# Electron–hole-pair damping in the resonant-level model

## Statement

An adsorbate vibration with coordinate $Q$, mass $M$ and angular frequency $\omega$ modulates the energy of one spatial orbital $|a\rangle$ of the adsorbate. The orbital is hybridised with the conduction band of a metal. Let $e_1=d\varepsilon_a/dQ$ be the level shift per unit displacement, and let $\rho_a$ be the density of states projected on $|a\rangle$, per spin, at the Fermi level. In the limits of low temperature and of a vibrational quantum small against the resonance width, the first excited vibrational state decays to the ground state at the rate

$$
\boxed{\;\Gamma=\frac{2\pi\hbar\,(e_1\rho_a)^2}{M}\;}
$$

Both spins are included. Three further results follow from the same premises.

1. **Finite quantum.** Let $\Delta$ be the half width at half maximum of the resonance. At zero temperature the decay rate $\Gamma_\omega$ for a finite quantum $\hbar\omega$ obeys
$$e^{-\hbar\omega/\Delta}\le \Gamma_\omega/\Gamma\le e^{\hbar\omega/\Delta}.$$
2. **Finite temperature.** For $\hbar\omega$ and $k_BT$ both small against $\Delta$, the decay rate from the first excited state is $\Gamma(1+\bar n)$ with $\bar n=1/(e^{\hbar\omega/k_BT}-1)$, while the mean vibrational energy relaxes to its thermal value at the rate $\Gamma$.
3. **Charge form.** If $\langle n_{a\sigma}\rangle$ is the zero-temperature occupation of the orbital per spin, then
$$\Gamma=\frac{2\pi\hbar}{M}\left(\frac{d\langle n_{a\sigma}\rangle}{dQ}\right)^2 .$$

## Premises and conventions

Electron energies are measured from the Fermi level. Rates are probabilities per unit time, so a population decays as $e^{-\Gamma t}$.

**P1. Electrons.** The electrons are independent and spin-degenerate. For each spin $\sigma$ the one-electron Hamiltonian $h$ contains the orbital energy $\varepsilon_a$, the band energies $\varepsilon_k$ and the hybridisation elements $V_k=\langle a|h|k\rangle$.

**P2. Wide flat band.** The function $\pi\sum_k|V_k|^2\delta(\varepsilon-\varepsilon_k)$ has the constant value $\Delta$. The band extends from $-B$ to $B$ with $B\to\infty$.

**P3. Coupling.** The level moves linearly, $\varepsilon_a(Q)=\varepsilon_a+e_1Q$, and the $V_k$ do not depend on $Q$.

**P4. Vibration.** The mode is harmonic. Its origin $Q=0$ is the equilibrium position in the presence of the mean electronic force, and $\omega$ includes the static electronic response. The remaining coupling is
$$
H'=e_1Q\sum_\sigma\left(n_{a\sigma}-\langle n_{a\sigma}\rangle\right).
$$

**P5. Weak coupling.** Transitions are treated to lowest order in $H'$ by the golden rule. The metal has a continuous spectrum and is in thermal equilibrium before each transition.

## Proof of the main result

### Step 1: the projected density of states

Let $|\mu\rangle$ be the eigenstates of $h$ with energies $\varepsilon_\mu$. The projected density of states per spin is

$$
\rho_a(\varepsilon)=\sum_\mu|\langle a|\mu\rangle|^2\,\delta(\varepsilon-\varepsilon_\mu).
$$

It follows from the resolvent $G(z)=(z-h)^{-1}$ as $\rho_a(\varepsilon)=-\pi^{-1}\,\mathrm{Im}\,G_{aa}(\varepsilon+i0^+)$. The matrix equation $(z-h)G=1$ gives two relations for the column $a$:

$$
(z-\varepsilon_a)G_{aa}-\sum_kV_kG_{ka}=1,\qquad (z-\varepsilon_k)G_{ka}-V_k^*G_{aa}=0 .
$$

Eliminating $G_{ka}$ yields

$$
G_{aa}(z)=\frac{1}{z-\varepsilon_a-\Sigma(z)},\qquad \Sigma(z)=\sum_k\frac{|V_k|^2}{z-\varepsilon_k}.
$$

With P2 and $z=\varepsilon+i\eta$, $\eta>0$,

$$
\Sigma(\varepsilon+i\eta)=\frac{\Delta}{\pi}\int_{-B}^{B}d\varepsilon'\,\frac{(\varepsilon-\varepsilon')-i\eta}{(\varepsilon-\varepsilon')^2+\eta^2}.
$$

As $B\to\infty$ the real part vanishes, because its integrand is odd in $\varepsilon-\varepsilon'$ and the shift of the limits by the finite energy $\varepsilon$ contributes a logarithm that tends to zero. The imaginary part is $-\Delta$, because $\int_{-\infty}^{\infty}\eta\,dx/(x^2+\eta^2)=\pi$. Hence $\Sigma=-i\Delta$ and

$$
\rho_a(\varepsilon)=\frac{1}{\pi}\,\frac{\Delta}{(\varepsilon-\varepsilon_a)^2+\Delta^2},\qquad
\rho_a\equiv\rho_a(0)=\frac{1}{\pi}\,\frac{\Delta}{\varepsilon_a^2+\Delta^2}.
$$

### Step 2: the vibrational matrix element

With $b=M\omega/\hbar$, the two lowest oscillator functions are

$$
\psi_0=(b/\pi)^{1/4}e^{-bQ^2/2},\qquad \psi_1=\sqrt{2b}\,Q\,\psi_0 .
$$

The Gaussian average $\int Q^2\psi_0^2\,dQ=1/(2b)$ then gives

$$
|\langle0|Q|1\rangle|^2=2b\left(\frac{1}{2b}\right)^2=\frac{1}{2b}=\frac{\hbar}{2M\omega}.
$$

### Step 3: the electronic matrix element

In the eigenstates of $h$ the occupation operator reads

$$
n_{a\sigma}=\sum_{\mu\nu}\langle\nu|a\rangle\langle a|\mu\rangle\,c^\dagger_{\nu\sigma}c_{\mu\sigma}.
$$

The term $\mu\to\nu$ lifts an electron from $\mu$ to $\nu$ without changing its spin. Its squared amplitude is $|\langle\nu|a\rangle|^2|\langle a|\mu\rangle|^2$. The diagonal terms and the constant $\langle n_{a\sigma}\rangle$ leave the electron energy unchanged, so they cannot take up the quantum $\hbar\omega$.

### Step 4: the golden rule

The initial state $\mu$ must be occupied and the final state $\nu$ empty. Independent electrons in equilibrium satisfy this with probability $f(\varepsilon_\mu)[1-f(\varepsilon_\nu)]$, where $f(\varepsilon)=1/(e^{\varepsilon/k_BT}+1)$. The two spins give equal contributions, hence a factor of 2:

$$
\Gamma_{1\to0}=\frac{2\pi}{\hbar}\,e_1^2\,\frac{\hbar}{2M\omega}\;2\sum_{\mu\nu}|\langle a|\mu\rangle|^2|\langle a|\nu\rangle|^2f(\varepsilon_\mu)[1-f(\varepsilon_\nu)]\,\delta(\varepsilon_\nu-\varepsilon_\mu-\hbar\omega).
$$

Inserting the definition of $\rho_a(\varepsilon)$ for both sums gives

$$
\Gamma_{1\to0}=\frac{2\pi e_1^2}{M\omega}\int_{-\infty}^{\infty}d\varepsilon\;\rho_a(\varepsilon)\,\rho_a(\varepsilon+\hbar\omega)\,f(\varepsilon)\,[1-f(\varepsilon+\hbar\omega)] .
$$

### Step 5: low temperature and small quantum

At $T=0$ the Fermi factors restrict $\varepsilon$ to the interval from $-\hbar\omega$ to $0$:

$$
\Gamma_\omega=\frac{2\pi e_1^2}{M\omega}\int_{-\hbar\omega}^{0}d\varepsilon\;\rho_a(\varepsilon)\,\rho_a(\varepsilon+\hbar\omega).
$$

The interval has length $\hbar\omega$. As $\hbar\omega/\Delta\to0$ both densities may be replaced by $\rho_a$, which the bound in the next section proves. The integral becomes $\hbar\omega\rho_a^2$, the frequency cancels, and

$$
\Gamma=\frac{2\pi e_1^2}{M\omega}\,\hbar\omega\,\rho_a^2=\frac{2\pi\hbar(e_1\rho_a)^2}{M}.\qquad\blacksquare
$$

The cancellation has a direct reading. The squared vibrational amplitude falls as $1/\omega$, while the number of electron–hole pairs that can accept the quantum grows as $\omega$.

## Proof of the finite-quantum results

**The bound.** The logarithmic slope of the Lorentzian satisfies

$$
\left|\frac{d\ln\rho_a(\varepsilon)}{d\varepsilon}\right|=\frac{2|\varepsilon-\varepsilon_a|}{(\varepsilon-\varepsilon_a)^2+\Delta^2}\le\frac{1}{\Delta},
$$

because $2|x|\Delta\le x^2+\Delta^2$. Therefore $\rho_a(\varepsilon)/\rho_a$ lies between $e^{-|\varepsilon|/\Delta}$ and $e^{|\varepsilon|/\Delta}$. For $-\hbar\omega\le\varepsilon\le0$ one has $|\varepsilon|+|\varepsilon+\hbar\omega|=\hbar\omega$. The product of the two densities thus lies between $\rho_a^2e^{-\hbar\omega/\Delta}$ and $\rho_a^2e^{\hbar\omega/\Delta}$, and integration gives the stated bound. Both sides tend to 1 as $\hbar\omega/\Delta\to0$, whatever the value of $\varepsilon_a$.

**The closed form.** Write $w=\hbar\omega$ and $x=\varepsilon-\varepsilon_a$. The product of the two Lorentzian denominators separates into partial fractions:

$$
\frac{1}{(x^2+\Delta^2)[(x+w)^2+\Delta^2]}=\frac{1}{w(w^2+4\Delta^2)}\left[\frac{w-2x}{x^2+\Delta^2}+\frac{2(x+w)+w}{(x+w)^2+\Delta^2}\right].
$$

Each fraction integrates to a logarithm and an arctangent. Between $x=-w-\varepsilon_a$ and $x=-\varepsilon_a$ the terms with $\arctan(\varepsilon_a/\Delta)$ cancel. Division by $w\rho_a^2$ leaves

$$
\frac{\Gamma_\omega}{\Gamma}=\frac{(\varepsilon_a^2+\Delta^2)^2}{w^2(w^2+4\Delta^2)}\left\{\ln\frac{[(\varepsilon_a+w)^2+\Delta^2][(\varepsilon_a-w)^2+\Delta^2]}{(\varepsilon_a^2+\Delta^2)^2}+\frac{w}{\Delta}\left[\arctan\frac{\varepsilon_a+w}{\Delta}-\arctan\frac{\varepsilon_a-w}{\Delta}\right]\right\}.
$$

## Proof of the finite-temperature results

**Decay rate.** Abbreviate $f=f(\varepsilon)$ and $f'=f(\varepsilon+\hbar\omega)$. The Fermi function obeys $f'(1-f)=e^{-\hbar\omega/k_BT}f(1-f')$. Subtracting this from $f(1-f')$ gives

$$
f-f'=f(1-f')\left(1-e^{-\hbar\omega/k_BT}\right),\qquad\text{so}\qquad f(1-f')=(1+\bar n)(f-f').
$$

Since $f$ falls from 1 to 0, the integral of $f-f'$ over all energies is the shift $\hbar\omega$. Hence

$$
\int_{-\infty}^{\infty}f(1-f')\,d\varepsilon=\hbar\omega(1+\bar n).
$$

The weight $f(1-f')$ decays as $e^{-|\varepsilon|/k_BT}$ on both sides of its window. The product of densities divided by $\rho_a^2$ is bounded by $e^{(|\varepsilon|+|\varepsilon+\hbar\omega|)/\Delta}$. In the scaled variable $\varepsilon/k_BT$, with $\hbar\omega/k_BT$ fixed and $k_BT/\Delta\to0$, dominated convergence allows the replacement of both densities by $\rho_a$. The formula of Step 4 becomes $\Gamma_{1\to0}=\Gamma(1+\bar n)$.

**Energy relaxation.** For the harmonic oscillator $|\langle n-1|Q|n\rangle|^2=n\hbar/(2M\omega)$, so the downward rate from level $n$ is $n\Gamma(1+\bar n)$. For an upward transition an electron gives up $\hbar\omega$, and the weight $f'(1-f)$ replaces $f(1-f')$. This multiplies the rate by $e^{-\hbar\omega/k_BT}$. Because $(1+\bar n)e^{-\hbar\omega/k_BT}=\bar n$, the upward rate from level $n$ is $(n+1)\Gamma\bar n$. Averaging the change of $n$ over the populations yields

$$
\frac{d\langle n\rangle}{dt}=-\Gamma(1+\bar n)\langle n\rangle+\Gamma\bar n(\langle n\rangle+1)=-\Gamma(\langle n\rangle-\bar n).
$$

The stimulated terms cancel, and the mean energy $\hbar\omega(\langle n\rangle+\tfrac12)$ relaxes at the rate $\Gamma$. $\blacksquare$

**Friction coefficient.** A weakly damped classical oscillator with friction force $-\eta\dot Q$ loses energy at the rate $\eta\dot Q^2$. Over one period the average of $M\dot Q^2$ equals the energy $E$, so $dE/dt=-(\eta/M)E$. Equating the two energy relaxation rates gives

$$
\eta=M\Gamma=2\pi\hbar(e_1\rho_a)^2 ,
$$

which contains neither the mass nor the frequency of the mode.

## Proof of the charge form

At zero temperature the occupation per spin is

$$
\langle n_{a\sigma}\rangle=\int_{-\infty}^{0}\rho_a(\varepsilon)\,d\varepsilon=\frac12-\frac1\pi\arctan\frac{\varepsilon_a}{\Delta}.
$$

Its derivative with respect to $\varepsilon_a$ is $-\Delta/[\pi(\varepsilon_a^2+\Delta^2)]=-\rho_a$. With P3 the chain rule gives $d\langle n_{a\sigma}\rangle/dQ=-e_1\rho_a$ for a static displacement. Squaring and inserting this into the main result proves the charge form. $\blacksquare$

At fixed $e_1$ and $\Delta$, the damping is largest for $\varepsilon_a=0$. There $\rho_a=1/(\pi\Delta)$ and $\Gamma=2\hbar e_1^2/(\pi M\Delta^2)$.

## Numerical illustration: a model of the C–O stretch on Pt(111)

One orbital of adsorbed CO is coupled to the metal as in P1–P5. The centre of mass of the molecule is held at rest, and $Q$ is the change in the C–O distance. The kinetic energy is then $\tfrac12M\dot Q^2$ with the reduced mass $M=m_Cm_O/(m_C+m_O)$. The level position, width, shift and vibrational quantum are assumed parameters, so the resulting rate belongs to this model.

| Quantity | Value | Status |
|---|---|---|
| carbon mass $m_C$ | 12 amu | given |
| oxygen mass $m_O$ | 15.995 amu | given |
| temperature $T$ | 300 K | given |
| vibrational quantum $\hbar\omega$ | 0.25 eV | assumed |
| level position $\varepsilon_a$ above the Fermi level | 2 eV | assumed |
| half width $\Delta$ | 1 eV | assumed |
| level shift $e_1$ | −3 eV/Å | assumed |

**Density of states and mass.** The Lorentzian gives $\rho_a=$ 0.0637 per eV and spin. The reduced mass is 6.856 amu. The magnitude of the charge derivative is $|e_1\rho_a|=$ 0.191 electrons per Å and spin.

**Rate.** The main result yields

$\Gamma=$ 2.12 × 10¹¹ $\mathrm{s^{-1}}$, and the lifetime is $1/\Gamma=$ 4.71 ps.

**Finite quantum.** The closed form gives $\Gamma_\omega/\Gamma=$ 1.0117, which lies between the bounds 0.779 and 1.28. At zero temperature the finite quantum therefore changes the lifetime to 4.66 ps.

With growing $\hbar\omega$, the ratio $\Gamma_\omega/\Gamma$ rises above 1 for the level at $\varepsilon_a=$ 2 eV but falls below 1 for a level at the Fermi level. The plot shows the zero-temperature closed form for these two positions, with $\Delta=$ 1 eV held fixed, together with the two exponential bounds. Both curves stay between the bounds and approach 1 for a small quantum.

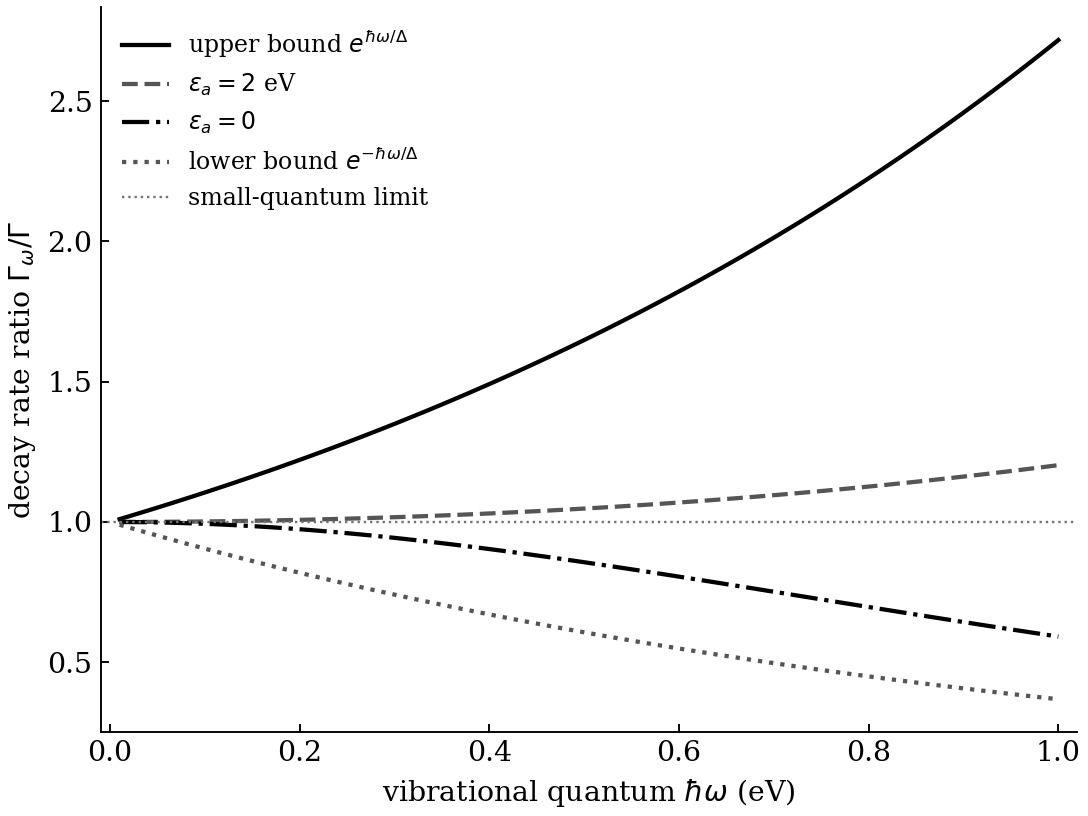

**Temperature.** At the stated temperature $\bar n=$ 6.31 × 10⁻⁵. In the small-quantum formula, thermal stimulation raises the decay rate of the first excited state by this fraction.

**Weak damping.** The ratio $\Gamma/\omega$ is 5.59 × 10⁻⁴, so the vibrational energy changes little during one period. The level shift associated with the vibrational matrix element, $|e_1|\sqrt{\hbar/(2M\omega)}$, is 0.105 eV, less than one fifth of $\Delta$.

For this model, electron–hole-pair damping gives the C–O stretch a low-temperature lifetime of 4.66 ps with the finite quantum included.